# Minimum pump purge for a salt-free outlet

## Conventions and claim

I look at an exhaust line downstream of the pump's purge inlet. All flows $Q$ are molar flows, and $Q_\mathrm{tot}$ counts every gas passing the outlet: process gas, by-products and purge. $P$ is the highest absolute pressure in this part of the line and $T$ is its lowest wall temperature.

Two solids concern me:

- a salt formed by $\mathrm{NH_3(g) + HX(g) \rightleftharpoons NH_4X(s)}$, with flows $Q_1$ of NH₃ and $Q_2$ of HX. $K(T)$ is the product $p_1p_2$ in equilibrium with the solid, so it has the unit of pressure squared;
- a single condensing vapour with flow $Q_v$ and equilibrium pressure $p_\mathrm{sat}(T)$ over its solid.

The claim is that no solid forms if, respectively,

$$Q_\mathrm{tot}\ \ge\ P\sqrt{\frac{Q_1Q_2}{K(T)}},\qquad\qquad Q_\mathrm{tot}\ \ge\ \frac{P\,Q_v}{p_\mathrm{sat}(T)} .$$

Premises for both derivations: the gas is ideal and mixed over the cross-section, the solid is pure, and the reaction named is the sole one that makes a solid. Turning solid into gas absorbs heat, so $K$ and $p_\mathrm{sat}$ rise with temperature.

It is enough to treat one section at $P$ and $T$. Any other section has $P_s\le P$ and $T_s\ge T$, hence $P_s/\sqrt{K(T_s)}\le P/\sqrt{K(T)}$, and likewise for $P/p_\mathrm{sat}$. A flow that satisfies the condition at $(P,T)$ satisfies it in every section.

## Route A: minimum of the Gibbs energy

I take the gas that passes in one unit of time and bring it to $T$ and $P$. Let $\xi$ be the molar rate at which salt forms. The remaining flows are

$$n_1=Q_1-\xi,\qquad n_2=Q_2-\xi,\qquad n_0=Q_\mathrm{tot}-Q_1-Q_2,$$

where $n_0$ is the gas that takes no part. Their sum is $n=Q_\mathrm{tot}-2\xi$. The Gibbs energy per unit time is

$$G(\xi)=n_1\mu_1+n_2\mu_2+n_0\mu_0+\xi\mu_s,\qquad \mu_i=\mu_i^\circ+RT\ln\frac{n_iP}{n\,p^\circ}.$$

I treat $\mu_s$ as a function of $T$ alone.

**Slope.** Differentiating the logarithms contributes $RT\sum_i n_i\,\mathrm d\ln(n_i/n)=RT\,n\sum_i\mathrm d(n_i/n)=0$, because the mole fractions sum to 1. What remains is

$$\frac{\mathrm dG}{\mathrm d\xi}=\mu_s-\mu_1-\mu_2 .$$

At equilibrium with the solid this vanishes and $p_1p_2=K$, so $\mu_s-\mu_1^\circ-\mu_2^\circ=RT\ln(K/p^{\circ2})$. Therefore

$$\frac{\mathrm dG}{\mathrm d\xi}=RT\ln\frac{K\,n^2}{P^2n_1n_2}.$$

**Curvature.** With $\mathrm dn_1=\mathrm dn_2=-\mathrm d\xi$ and $\mathrm dn=-2\,\mathrm d\xi$,

$$\frac{1}{RT}\frac{\mathrm d^2G}{\mathrm d\xi^2}=\frac1{n_1}+\frac1{n_2}-\frac4n .$$

From $(n_1+n_2)^2\ge4n_1n_2$ I get $1/n_1+1/n_2\ge4/(n_1+n_2)\ge4/n$. The curvature is never negative, so $G$ is convex.

**Threshold.** For a convex $G$, no amount of salt lowers the Gibbs energy exactly when the slope at $\xi=0$ is not negative:

$$\frac{K\,Q_\mathrm{tot}^2}{P^2Q_1Q_2}\ge1\quad\Longleftrightarrow\quad Q_\mathrm{tot}\ge P\sqrt{\frac{Q_1Q_2}{K}} .$$

If the slope is negative, some salt lowers $G$, and the salt-free state is not the equilibrium state.

**Single vapour.** Now $n_v=Q_v-\xi$ and $n=Q_\mathrm{tot}-\xi$. The same steps give

$$\frac{\mathrm dG}{\mathrm d\xi}=RT\ln\frac{p_\mathrm{sat}\,(Q_\mathrm{tot}-\xi)}{P\,(Q_v-\xi)} .$$

The fraction $(Q_\mathrm{tot}-\xi)/(Q_v-\xi)$ does not fall as $\xi$ grows, since $Q_\mathrm{tot}\ge Q_v$. So $G$ is again convex, and a non-negative slope at $\xi=0$ means $Q_\mathrm{tot}\ge PQ_v/p_\mathrm{sat}$.

This route also tells me what condenses when the purge is too small. Write $s=p_\mathrm{sat}/P<1$ and $Q_\mathrm{min}=Q_v/s$, and let the total flow be $fQ_\mathrm{min}$ with $s\le f\le1$. Setting the slope to zero gives

$$\xi=\frac{Q_v-s\,fQ_\mathrm{min}}{1-s},\qquad \frac{\xi}{Q_v}=\frac{1-f}{1-s} .$$

## Route B: attachment and detachment at the wall

Here I use no Gibbs energy. I place a seed of solid on the wall and ask whether it grows. "No solid forms" now means that no such seed grows.

**Concentrations.** The gas in the section has reached the wall temperature $T$. Its volume flow is $\dot V=Q_\mathrm{tot}RT/P$, so species $i$ has the concentration

$$c_i=\frac{Q_i}{\dot V}=\frac{Q_iP}{Q_\mathrm{tot}RT}.$$

**Salt.** I model growth at the end of a row in which the two species alternate. Let $\theta$ be the fraction of ends that carry species 1.

- Species 1 attaches to an end carrying species 2 at the rate $k_1c_1$, and leaves its end position at the rate $d_1$.
- Species 2 attaches to an end carrying species 1 at the rate $k_2c_2$, and leaves its end position at the rate $d_2$.

The coefficients $k_i$ and $d_i$ depend on $T$ alone. Counting the changes of end type,

$$\frac{\mathrm d\theta}{\mathrm dt}=(k_1c_1+d_2)(1-\theta)-(d_1+k_2c_2)\theta .$$

With $S=k_1c_1+k_2c_2+d_1+d_2$, the fraction relaxes at the rate $S$ to

$$\theta=\frac{k_1c_1+d_2}{S},\qquad 1-\theta=\frac{k_2c_2+d_1}{S}.$$

The net rate at which species 1 joins a row is then

$$J=k_1c_1(1-\theta)-d_1\theta=\frac{k_1c_1(k_2c_2+d_1)-d_1(k_1c_1+d_2)}{S}=\frac{k_1k_2c_1c_2-d_1d_2}{S}.$$

In the steady state species 2 joins at the same net rate, so $J$ counts formula units of salt. The denominator is positive. The seed does not grow exactly when

$$c_1c_2\le\frac{d_1d_2}{k_1k_2}.$$

In a sealed vessel at equilibrium with the solid, $J=0$ and $p_1p_2=K$. With $p_i=c_iRT$ this identifies $d_1d_2/(k_1k_2)=K/(RT)^2$. Inserting the concentrations,

$$\frac{Q_1Q_2P^2}{Q_\mathrm{tot}^2(RT)^2}\le\frac{K}{(RT)^2}\quad\Longleftrightarrow\quad Q_\mathrm{tot}\ge P\sqrt{\frac{Q_1Q_2}{K}} .$$

**Single vapour.** One species attaches at the rate $kc_v$ and leaves at the rate $d$, so $J=kc_v-d$. Equilibrium in a sealed vessel gives $d/k=p_\mathrm{sat}/(RT)$. The condition $J\le0$ becomes $Q_vP/Q_\mathrm{tot}\le p_\mathrm{sat}$, which is the second claim.

## From total flow to purge setting

Let $Q_\mathrm{proc}$ be all gas reaching the outlet apart from the purge, the condensable species included. The purge I need is

$$Q_\mathrm{purge}=\max\left(0,\;Q_\mathrm{min}-Q_\mathrm{proc}\right),$$

with $Q_\mathrm{min}$ the right-hand side of the relevant condition.

In atomic layer deposition the vapour arrives in pulses. The condition has to hold at each instant, so $Q_v$ is the peak flow at the outlet. For a rectangular pulse that fills a fraction $\delta$ of the cycle, the cycle average is $\delta Q_v$. A total flow sized on that average is $\delta$ times the required one.

## HfCl₄ at the pump outlet

The wall is at 160 °C, or 433.15 K, and the outlet pressure is 100 kPa. The HfCl₄ peak flow is 2 × 10⁻⁶ mol/s, within a process flow of 2 × 10⁻³ mol/s. I take this gas free of water and ammonia, so that sublimation is the sole route to a solid.

For the vapour pressure I use a model with a constant sublimation enthalpy $\Delta H$. Integrating $\mathrm d\ln p_\mathrm{sat}/\mathrm dT=\Delta H/(RT^2)$ from a reference point $(T_r,p_r)$ gives

$$p_\mathrm{sat}(T)=p_r\exp\left[-\frac{\Delta H}{R}\left(\frac1T-\frac1{T_r}\right)\right].$$

The parameters are assumed: $\Delta H$ = 100 kJ/mol and $p_r$ = 100 Pa at $T_r$ = 450 K. The numbers that follow belong to this model, not to measured HfCl₄.

| Coldest wall (K) | $p_\mathrm{sat}$ (Pa) | $Q_\mathrm{min}$ (mol/s) | $Q_\mathrm{purge}$ (mol/s) |
|---|---|---|---|
| 433.15 | 35.4 | 0.00566 | 0.00366 |
| 413.15 | 9.22 | 0.0217 | 0.0197 |

For a flow controller calibrated in standard volume, at 273.15 K and 101.325 kPa, the first purge is 4920 cm³ per minute. The second row describes a flange 20 K colder than the rest of the outlet. It multiplies the required total flow by 3.83, because $Q_\mathrm{min}$ varies as $1/p_\mathrm{sat}$.

The required total flow falls steeply as the coldest wall warms, and it meets the process flow at 450 K, above which the model asks for no purge. At colder walls the purge has to supply the difference between $Q_\mathrm{min}$ and $Q_\mathrm{proc}$. The plot shows $Q_\mathrm{min}$ against the coldest wall temperature, with the outlet pressure held at 100 kPa, the HfCl₄ peak flow at 2 × 10⁻⁶ mol/s and the process flow at 2 × 10⁻³ mol/s.

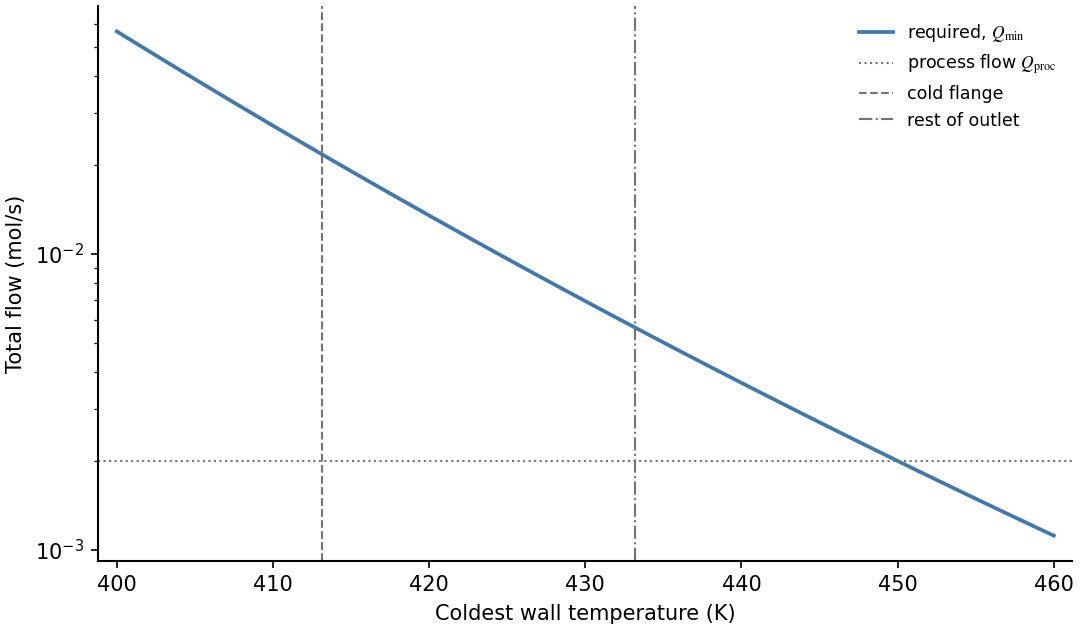

If the total flow at the warmer wall is half of $Q_\mathrm{min}$, the equilibrium share of HfCl₄ that condenses during the pulse peak is 0.500.

## A salt case with the same outlet

For a separate stream without HfCl₄, I take 4 × 10⁻⁵ mol/s of NH₃ and 10⁻⁶ mol/s of HCl at the same wall temperature and pressure. With an assumed $K$ of 1000 Pa², the model requires a total flow of 0.0200 mol/s.

The square root shapes the remedy. Halving one of the two reactant flows lowers the required total flow by the factor $\sqrt2$, while halving both lowers it by 2.

## What each route assumes

**Both routes** assume an ideal, mixed gas, a pure solid, and $K$ or $p_\mathrm{sat}$ rising with temperature. They use the flows that arrive at the section, with no loss credited upstream.

**Route A** assumes that the stable state at fixed $T$ and $P$ is the one of lowest Gibbs energy, and that $\mu_s$ does not depend on pressure. It needs no growth mechanism. It yields the amount condensed at equilibrium, but no rate.

**Route B** assumes gas at the wall temperature, a seed already present, and the stated attachment and detachment steps with coefficients set by $T$. It needs no chemical potentials. It yields the sign of the growth rate and, once the coefficients are known, its size. The equilibrium constant enters through the sealed vessel, where growth and loss balance.